\section{Intrinsic $RC$ bandwidth of a lateral depletion phase shifter}

\subsection{Geometry and premises}

A silicon rib of height $h$, width $w$ and length $L$ guides light along $z$. An abrupt pn junction lies in its vertical midplane, with acceptor density $N_A$ on one side and donor density $N_D$ on the other. On each side a slab of thickness $t_s$ and width $d_s$, doped like the adjoining half of the rib, leads to a contact without resistance. The elementary charge is $e$ and the static permittivity is $\varepsilon_s=\varepsilon_r\varepsilon_0$. The model has four premises.
\begin{enumerate}
\item The dopants are fully ionised. The depletion layer is free of carriers, has sharp edges inside the rib, and passes no leakage or generation current.
\item Its field is normal to the junction plane and confined to the height $h$, and there is no other capacitance.
\item The neutral regions are ohmic conductors of constant mobility, with the lateral current spread evenly over the thickness of each segment.
\item The drive is uniform: each electrode is an equipotential along $z$.
\end{enumerate}
Voltages count as positive in the reverse direction, and harmonic signals vary as $\exp(\mathrm{i}\omega t)$ with $\omega=2\pi f$. The bandwidth is the lowest frequency at which the squared modulus of the small-signal response falls to half its static value.

\subsection{Capacitance and resistance of the cross-section}

Let $q$ be the magnitude of the depletion charge on either side, per unit length of waveguide. The depleted widths are $x_p=q/(eN_Ah)$ and $x_n=q/(eN_Dh)$, and their sum is $W=q/(eN^*h)$ with $N^*=N_AN_D/(N_A+N_D)$. By Gauss's law the field profile is a triangle of base $W$ and height $q/(\varepsilon_sh)$. Its area is the junction voltage $V_j$ plus the built-in voltage $V_{\mathrm{bi}}$:
\begin{equation}
V_j+V_{\mathrm{bi}}=\frac{q^2}{2e\varepsilon_sN^*h^2}.
\label{eq:rc-vj}
\end{equation}
At a static bias $V_j=V_0$, the width and the differential capacitance per unit length are therefore
\begin{equation}
W=\sqrt{\frac{2\varepsilon_s(V_{\mathrm{bi}}+V_0)}{eN^*}},\qquad
C'=\frac{\mathrm{d}q}{\mathrm{d}V_j}=\frac{\varepsilon_sh}{W}.
\label{eq:rc-cap}
\end{equation}

A neutral segment of width $d_i$, thickness $t_i$, doping $N_i$ and majority-carrier mobility $\mu_i$ has the lateral resistance $d_i/(e\mu_iN_it_iL)$. The segments are in series, so their total resistance is $R'/L$, where
\begin{equation}
R'=\sum_i\frac{d_i}{e\mu_iN_it_i}
\label{eq:rc-res}
\end{equation}
has the unit $\Omega\,\mathrm{m}$. Here the sum has four terms: the two slabs, and the undepleted parts of the rib, of thickness $h$ and widths $w/2-x_p$ and $w/2-x_n$.

With a voltage $V$ on the electrodes, the charge obeys $R'(q)\,\dot q=V-V_j(q)$. No current flows at the bias point, so the variation of $R'$ with $q$ multiplies a quantity that is already of first order in the signal. In the linearised equations, $R'$ and $C'$ thus take their values at $V_0$.

\subsection{Two-cell model}

Two cells are the fewest that allow the junction voltage to vary along $z$. Each has the length $L/2$, and hence the capacitance $C_c=C'L/2$ and the access resistance $R_c=2R'/L$. A conductance $G$ between the two junctions represents conduction along the waveguide. A source with signal voltage $u$ and resistance $R_s$ feeds the common electrodes, whose signal voltage is $u_e$. Kirchhoff's laws for the junction signals $v_1$ and $v_2$ read
\begin{equation}
\begin{aligned}
C_c\dot v_1&=(u_e-v_1)/R_c-G(v_1-v_2),\\
C_c\dot v_2&=(u_e-v_2)/R_c+G(v_1-v_2),\\
u_e&=u-R_s(2u_e-v_1-v_2)/R_c .
\end{aligned}
\label{eq:rc-cells}
\end{equation}
Introduce $v_\pm=(v_1\pm v_2)/2$. The sum of the first two lines gives $R_cC_c\dot v_+=u_e-v_+$, which turns the third into $u_e=u-2R_sC_c\dot v_+$. Their difference contains neither $u_e$ nor $v_+$. The two modes decouple:
\begin{equation}
\tau_+\dot v_++v_+=u,\qquad \tau_+=(R'+R_sL)\,C',
\label{eq:rc-even}
\end{equation}
\begin{equation}
\tau_-\dot v_-+v_-=0,\qquad \tau_-=\frac{R'C'}{1+4GR'/L}.
\label{eq:rc-odd}
\end{equation}
The odd mode is not driven and decays, so in the steady state both cells carry the voltage $v_+$, whatever the value of $G$.

The charge fixes both depletion edges and with them the carrier distribution. We take the effective index to be a function $n_{\mathrm{eff}}(q)$ of the local charge, with nonzero slope at the bias point. At the vacuum wavelength $\lambda$, the instantaneous phase change summed over both cells is
\begin{equation}
\delta\phi=\frac{2\pi}{\lambda}\frac{\mathrm{d}n_{\mathrm{eff}}}{\mathrm{d}q}\,C'L\,v_+ .
\label{eq:rc-phase}
\end{equation}
The prefactor cancels when the response is normalised to its static value, which leaves
\begin{equation}
H(\omega)=\frac{1}{1+\mathrm{i}\omega\tau_+},\qquad
f_{RC}=\frac{1}{2\pi(R'+R_sL)\,C'} .
\label{eq:rc-response}
\end{equation}
Setting $R_s=0$ and inserting Eq.~\eqref{eq:rc-cap} gives the intrinsic bandwidth
\begin{equation}
f_{3\mathrm{dB}}=\frac{1}{2\pi R'C'}=\frac{W}{2\pi\varepsilon_shR'} .
\label{eq:rc-result}
\end{equation}
The length has dropped out because the capacitance grows as $L$ while the access resistance falls as $1/L$. A source resistance restores the length dependence and halves the bandwidth at $L=R'/R_s$.

\subsection{Comparison with the general statement}

Under the same premises, Eq.~\eqref{eq:rc-result} holds for any lateral doping profile with a single junction, any number of series segments and a continuous waveguide. A charge increment $\mathrm{d}q$ appears at the depletion edges and raises the field throughout the layer by $\mathrm{d}q/(\varepsilon_sh)$. Hence $\mathrm{d}V_j=W\,\mathrm{d}q/(\varepsilon_sh)$, and $C'=\varepsilon_sh/W$ with the width $W$ of that profile. Equation~\eqref{eq:rc-res} acquires one term for each segment.

Let the longitudinal current be $-g\,\partial v/\partial z$, vanishing at both ends. Charge conservation gives
\begin{equation}
C'\frac{\partial v}{\partial t}=\frac{u_e-v}{R'}+g\frac{\partial^2v}{\partial z^2}.
\label{eq:rc-line}
\end{equation}
Averaging over $z$ removes the last term, and the source current is $LC'$ times the rate of change of the mean voltage. The mean voltage therefore obeys Eq.~\eqref{eq:rc-even}. Since it takes the place of $v_+$ in Eq.~\eqref{eq:rc-phase}, the two-cell response \eqref{eq:rc-response} is exactly that of the continuous line.

The remaining modes of the line are $\cos(m\pi z/L)$, with time constants
\begin{equation}
\tau_m=\frac{R'C'}{1+m^2\pi^2gR'/L^2},\qquad m=1,2,\dots
\label{eq:rc-modes}
\end{equation}
The cell centres lie $L/2$ apart, so $G=2g/L$, and $\tau_-$ has the form of $\tau_1$ with $8$ in place of $\pi^2$. The two descriptions thus differ in modes of zero mean, which uniform drive does not excite.

Equation~\eqref{eq:rc-result} refers to the instantaneous phase. Light of group index $n_g$ that leaves the shifter at time $t$ passed the point $z$ at $t-T(1-z/L)$, where $T=n_gL/c$ and $c$ is the vacuum speed of light. Averaging the harmonic signal over these times gives the response of the transmitted phase,
\begin{equation}
H_{\mathrm{opt}}(\omega)=H(\omega)\,\exp(-\mathrm{i}\omega T/2)\,\frac{\sin(\omega T/2)}{\omega T/2}.
\label{eq:rc-transit}
\end{equation}
For $R_s=0$, its bandwidth $f_{\mathrm{opt}}$ tends to $f_{3\mathrm{dB}}$ as $T/(R'C')\to0$.

\subsection{Numerical example}

Consider an O-band shifter ($\lambda=1310$~nm) with $h=310$~nm, biased at $V_0=2$~V. For silicon we use the compiled value $\varepsilon_r=11.7$ (Ioffe Institute). The following parameters are assumed, so the results are those of the model: $w=400$~nm, $t_s=100$~nm, $d_s=1000$~nm, $N_A=5 \times 10^{17}$~cm$^{-3}$, $N_D=10^{18}$~cm$^{-3}$, hole and electron mobilities of $200$ and $300$~cm$^2$/(V\,s), $V_{\mathrm{bi}}=1$~V and $n_g=4$.

Equation~\eqref{eq:rc-cap} gives $W=108$~nm and $C'=298$~pF/m. The depleted widths $x_p=71.9$~nm and $x_n=36.0$~nm are both below $w/2$, as the first premise requires. The p and n slabs contribute $6.24$ and $2.08$~$\Omega$\,mm to $R'$, and the p and n parts of the rib contribute $0.258$ and $0.110$~$\Omega$\,mm. The total is $R'=8.69$~$\Omega$\,mm, so that
\begin{equation}
R'C'=2.59~\mathrm{ps},\qquad f_{3\mathrm{dB}}=61.5~\mathrm{GHz}.
\end{equation}
At zero bias the layer narrows to $62.3$~nm and the bandwidth falls to $35.2$~GHz.

Table~\ref{tab:rc} compares the three bandwidths at $V_0=2$~V. A source resistance of $50$~$\Omega$ halves the $RC$ bandwidth at $L=0.174$~mm. Both $f_{RC}$ with this source and $f_{\mathrm{opt}}$ decrease with length, while $f_{3\mathrm{dB}}$ is fixed by the cross-section and the bias.

Both $f_{RC}$ and $f_{\mathrm{opt}}$ approach the intrinsic value of 61.5 GHz in a short shifter and fall away from it in a long one, as the plot against $L$ for this cross-section at $V_0=2$ V shows. With $R_s=50~\Omega$, $f_{RC}$ drops first, passing half the intrinsic value at the marked length $L=R'/R_s$ and tending to a $1/L$ decline beyond it. The optical transit alone ($R_s=0$, $n_g=4$) costs less bandwidth at every length shown.

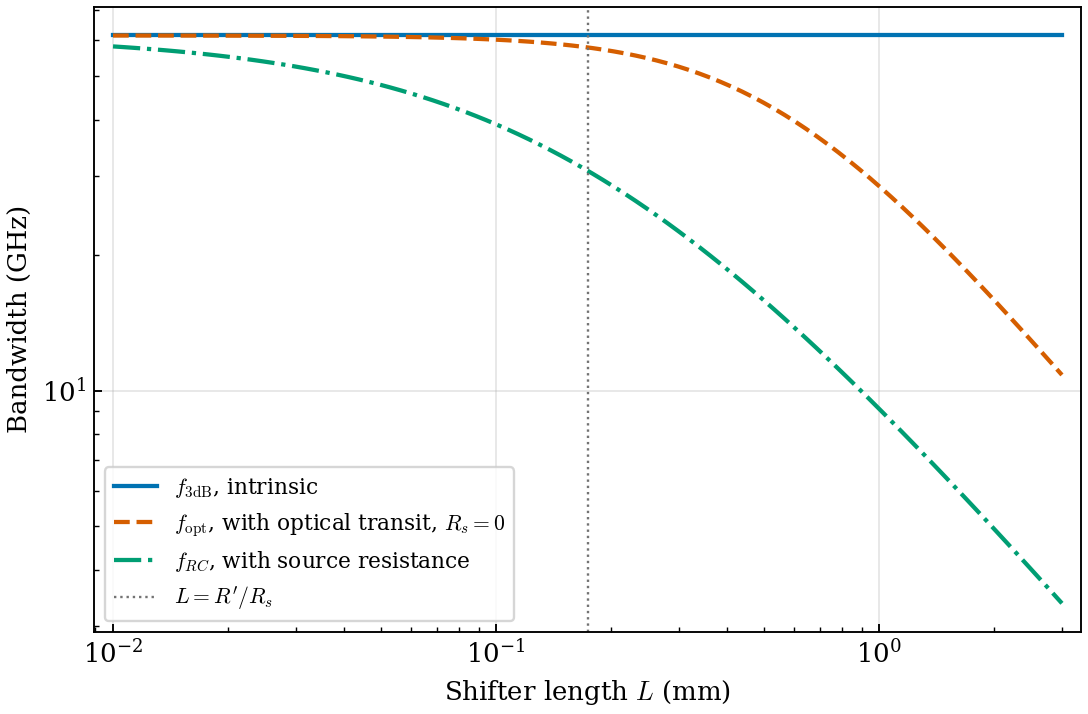

\begin{table}[ht]
\centering
\caption{Bandwidths of the model shifter in GHz, from Eqs.~\eqref{eq:rc-result}, \eqref{eq:rc-response} and \eqref{eq:rc-transit}.}
\label{tab:rc}
\begin{tabular}{cccc}
\hline
$L$ (mm) & $f_{3\mathrm{dB}}$ ($R_s=0$) & $f_{RC}$ ($R_s=50~\Omega$) & $f_{\mathrm{opt}}$ ($R_s=0$)\\
\hline
0.25 & 61.5 & 25.2 & 54.7\\
0.5 & 61.5 & 15.9 & 43.6\\
1 & 61.5 & 9.11 & 28.5\\
\hline
\end{tabular}
\end{table}